Inferring the galvanic penetration length and its parameters: Al beside Au under a thin moisture film

An Al film and an Au film lie side by side in one plane, are joined electrically, and carry a common film of condensed moisture. This page infers three properties of the couple from local current readings: the polarization resistance of each metal and the conductivity of the moisture. The readings are made for the exercise and rounded as data are. The couple is a model in which Al is the anode and Au the cathode, so the inferred values belong to these readings and not to Al and Au in general.

1. The problem

Both metals are cut into narrow parallel strips, all held at one potential. The current of each strip is divided by its area and assigned to the strip's centre. The junction is at x = 0, with Al at x > 0 and Au at x < 0. On Au the distance from the junction is y = −x.

Anodic current density i on Al:
x = 0.3 mm: 0.0136 A/m²
x = 0.8 mm: 0.00826 A/m²
x = 1.3 mm: 0.00536 A/m²
x = 1.8 mm: 0.00341 A/m²
x = 2.3 mm: 0.00209 A/m²

Magnitude of the cathodic current density on Au:
y = 0.5 mm: 0.00743 A/m²
y = 1.5 mm: 0.00462 A/m²
y = 2.5 mm: 0.00276 A/m²
y = 3.5 mm: 0.00161 A/m²
y = 4.5 mm: 0.00101 A/m²

Each current reading has a relative standard deviation σ = 0.02, rounding included. Positions are taken as free of error. Two further readings are given:

Open-circuit potential difference, Au minus Al: ΔE = 0.45 ± 0.01 V
Film thickness: h = 800 ± 40 nm

All errors are independent, and ± denotes one standard deviation. Find the polarization resistances Ra (Al) and Rc (Au), the film conductivity k, and their errors.

2. Premises and sign convention

- The state is steady, and k and h are uniform.
- The film potential φ depends on x alone. Section 8 tests what this does to the decay length.
- The joined metals share the potential V.
- Both metals extend so far from the junction that the galvanic current vanishes at their far ends.
- Polarization is linear over the whole range of potential that occurs.

Let u(x) = V − φ(x) be the metal potential relative to the film. Current density is positive when it flows from metal into film. The linear laws are

Al: i = (u − Ea)/Ra
Au: i = (u − Ec)/Rc

Ea and Ec are the open-circuit potentials, and ΔE = Ec − Ea > 0. Ra and Rc are resistances times area, in Ω m². Since i is zero at open circuit, i is the net current density caused by the coupling.

3. The current profile

The film carries a current per unit width J = −k·h·dφ/dx = k·h·du/dx along +x. Write K = k·h for the sheet conductance. Charge entering from the metal must leave along the film, so dJ/dx = i. On Al this gives

K·d²u/dx² = (u − Ea)/Ra

The solution that vanishes far from the junction is

u − Ea = A·exp(−x/La), with La = √(K·Ra)

On Au, in the same way,

Ec − u = B·exp(−y/Lc), with Lc = √(K·Rc)

Two conditions hold at the junction. Continuity of u gives A + B = ΔE. Continuity of J gives A/La = B/Lc. Together they yield

A = ΔE·La/(La + Lc)
B = ΔE·Lc/(La + Lc)

Dividing A by Ra, and using La/Lc = √Ra/√Rc, gives the anodic profile:

i(x) = ΔE·exp(−x/√(k·h·Ra)) / [√Ra·(√Ra + √Rc)]

La is the galvanic penetration length on the anode. The cathodic magnitude follows by exchanging Ra and Rc and replacing x by y. Call the two values at the junction ja and jc.

Integrating the anodic profile over x > 0 gives the total current per unit width:

I = ja·La = ΔE·√K/(√Ra + √Rc)

This expression is symmetric in Ra and Rc, so ja·La = jc·Lc. All current that leaves Al enters Au. Section 6 uses this equality as a test of the data.

4. Which readings fix which parameters

Al readings alone. They supply two numbers, La and ja. With ΔE known, three unknowns remain: Ra, Rc and K. Any trial value of Ra below ΔE/ja reproduces the whole Al profile if one sets

K = La²/Ra
√Rc = ΔE/(ja·√Ra) − √Ra

The Al readings therefore leave a one-parameter family of couples. They give an upper bound on Ra, but no value.

Adding the Au readings. The family predicts a different Lc for each trial Ra:

Lc = La·[ΔE/(ja·Ra) − 1]

A measured Lc selects one member.

Why ΔE must be measured separately. Multiply ΔE, Ra and Rc by one factor and divide K by the same factor. The products K·Ra and K·Rc stay fixed, and so do ja and jc. Every current reading is unchanged. More strips cannot reduce the error that ΔE brings in.

Solving the relation for Lc, and then using K = La²/Ra and Rc = Lc²/K, gives the inversion:

Ra = ΔE·La/[ja·(La + Lc)]
K = ja·La·(La + Lc)/ΔE
Rc = ΔE·Lc²/[ja·La·(La + Lc)]
k = K/h

5. Fitting the two lines

The logarithm of each profile is a straight line. On Al,

ln i = ln ja − sa·x, with sa = 1/La

where i and ja are taken in A/m². To first order, a relative error σ in i is an absolute error σ in ln i. All points on a line therefore have equal weight, and ordinary least squares applies. Let ma be the mean position, Ya the mean of ln i, and Sa the sum of (x − ma)² over the five strips. Then

sa = −Σ (x − ma)·ln i / Sa
ln ja = Ya + sa·ma

The Au line is treated in the same way, with mc, Yc, Sc and sc. The fits give

Al: La = 1.08 mm, ja = 0.0178 A/m²
Au: Lc = 1.98 mm, jc = 0.00967 A/m²

The sum of squared residuals divided by σ² is 2.8 for Al and 3.4 for Au. Its expectation is 3 for each line: five points less two fitted constants.

Does the current density on each metal fall exponentially with distance from the junction, as the model requires? The readings for the film of 800 nm are plotted on a logarithmic scale with the two fitted profiles, and on each metal they follow a straight line. The Au line starts lower but falls less steeply, so it lies above the Al line beyond 1.4 mm.

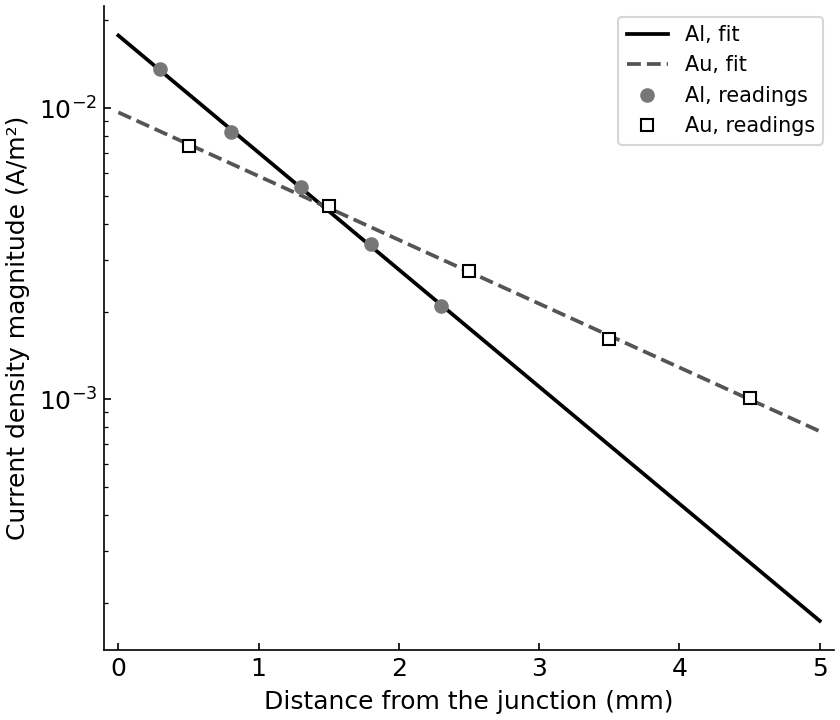

6. Testing charge balance before inverting

The inversion uses La, Lc and ja. The fourth fitted number, jc, is left free for a test. The two currents per unit width are

from Al: ja·La = 19.2 µA/m
into Au: jc·Lc = 19.2 µA/m

The logarithm of their ratio is 6.5 × 10⁻⁴, and its standard deviation, from the error rules of section 7, is 0.013. The difference lies within one standard deviation, so the readings are consistent with charge balance.

7. How errors carry through

Write δq for the relative error of a quantity q. The errors of ja and La are not independent, because both come from one fitted line. The mean Ya and the slope sa do have uncorrelated errors, since the weights (x − ma) in the slope sum to zero. So express everything through Ya and sa.

Variance of the mean: σ²/5
Variance of the slope: σ²/Sa

Since La = 1/sa, the relative error of La has standard deviation La·σ/√Sa. From ln ja = Ya + ma/La follows

δja = dYa − (ma/La)·δLa

A length that comes out too long goes with a junction current that comes out too small.

Now take the logarithmic differential of the inversion formulas, with w = Lc/(La + Lc):

δRa = δΔE − dYa + (w + ma/La)·δLa − w·δLc
δK = −δΔE + dYa + (2 − w − ma/La)·δLa + w·δLc
δRc = δΔE − dYa − (2 − w − ma/La)·δLa + (2 − w)·δLc
δk = δK − δh

The errors on the right are independent, so the squares of the terms add. The sizes of the inputs are

δΔE: 2.2 %
dYa: 0.89 %
δLa: 1.4 %
δLc: 1.3 %
δh: 5.0 %

For the test in section 6, the same steps give the error of ln[ja·La/(jc·Lc)]:

dYa + (1 − ma/La)·δLa − dYc − (1 − mc/Lc)·δLc

Three consequences follow.

The largest term depends on the parameter. For Ra it is the slope of the Al line, which contributes 2.5 %. For K and Rc it is ΔE. For k it is the film thickness.

The strip positions matter. The coefficient of δLa in K vanishes when ma = (2 − w)·La, which is 1.46 mm here. The Al strips have ma = 1.30 mm, and the coefficient is 0.15. In Ra the corresponding coefficient is 1.85.

The inferred parameters are correlated. Since K·Ra = La², the relative error of this product is 2·δLa, or 2.7 %. Combining the errors of K and Ra as if they were independent would give 4.4 %. For a penetration length, use the fitted La and its own error.

8. Results

Ra = 8.9 ± 0.3 Ω m²
Rc = 30.1 ± 0.9 Ω m²
K = 130.5 ± 3.3 nS
k = 0.163 ± 0.009 S/m
La = 1.080 ± 0.015 mm

The potential difference ΔE divides into A = 0.159 V on Al and B = 0.291 V on Au. These are the ranges over which the linear laws were assumed.

What the Au readings contributed. The Al profile alone requires Ra < 25.3 Ω m². Twice the inferred Ra, 17.9 Ω m², satisfies this bound and would fit the Al readings equally well. It would then require Rc = 3.12 Ω m² and Lc = 0.451 mm. The measured Lc = 1.98 mm excludes it.

Testing the thin-film premise. Let z be the height above the metal. Far from the junction, let the deviation of φ from its open-circuit value be proportional to cos[(h − z)/L]·exp(−x/L). This form satisfies Laplace's equation and lets no current through the top surface at z = h. At the metal, Ohm's law and the polarization law require

(k/L)·tan(h/L) = 1/Ra

With β = h/L this becomes

L² = k·h·Ra·(tan β)/β

For small β the last factor is 1 + β²/3. With the fitted La as L, β²/3 = 1.8 × 10⁻⁷. This is less than a thousandth of the relative error of La, so variation of φ across the film does not affect the decay length at the precision of these data.

9. Using the result: a thicker film

Question. The film thickness doubles while k, Ra, Rc and ΔE stay fixed. What happens to the attack on Al?

Answer. The junction value ja contains neither k nor h, so it stays at 0.0178 A/m². The penetration length grows by √2 to 1.53 ± 0.02 mm. The total current per unit width, ja·La, grows by the same factor. At the outermost Al strip, x = 2.3 mm, the current density rises by the factor

exp[(x/La)·(1 − 1/√2)] = 1.87

The share of the galvanic current within a distance x of the junction is 1 − exp(−x/La). Nine tenths of it therefore lies within La·ln 10. That distance is 2.49 mm for the original film and 3.52 mm for the doubled one. In this model a thicker film widens the attacked strip and leaves the current density at the junction unchanged.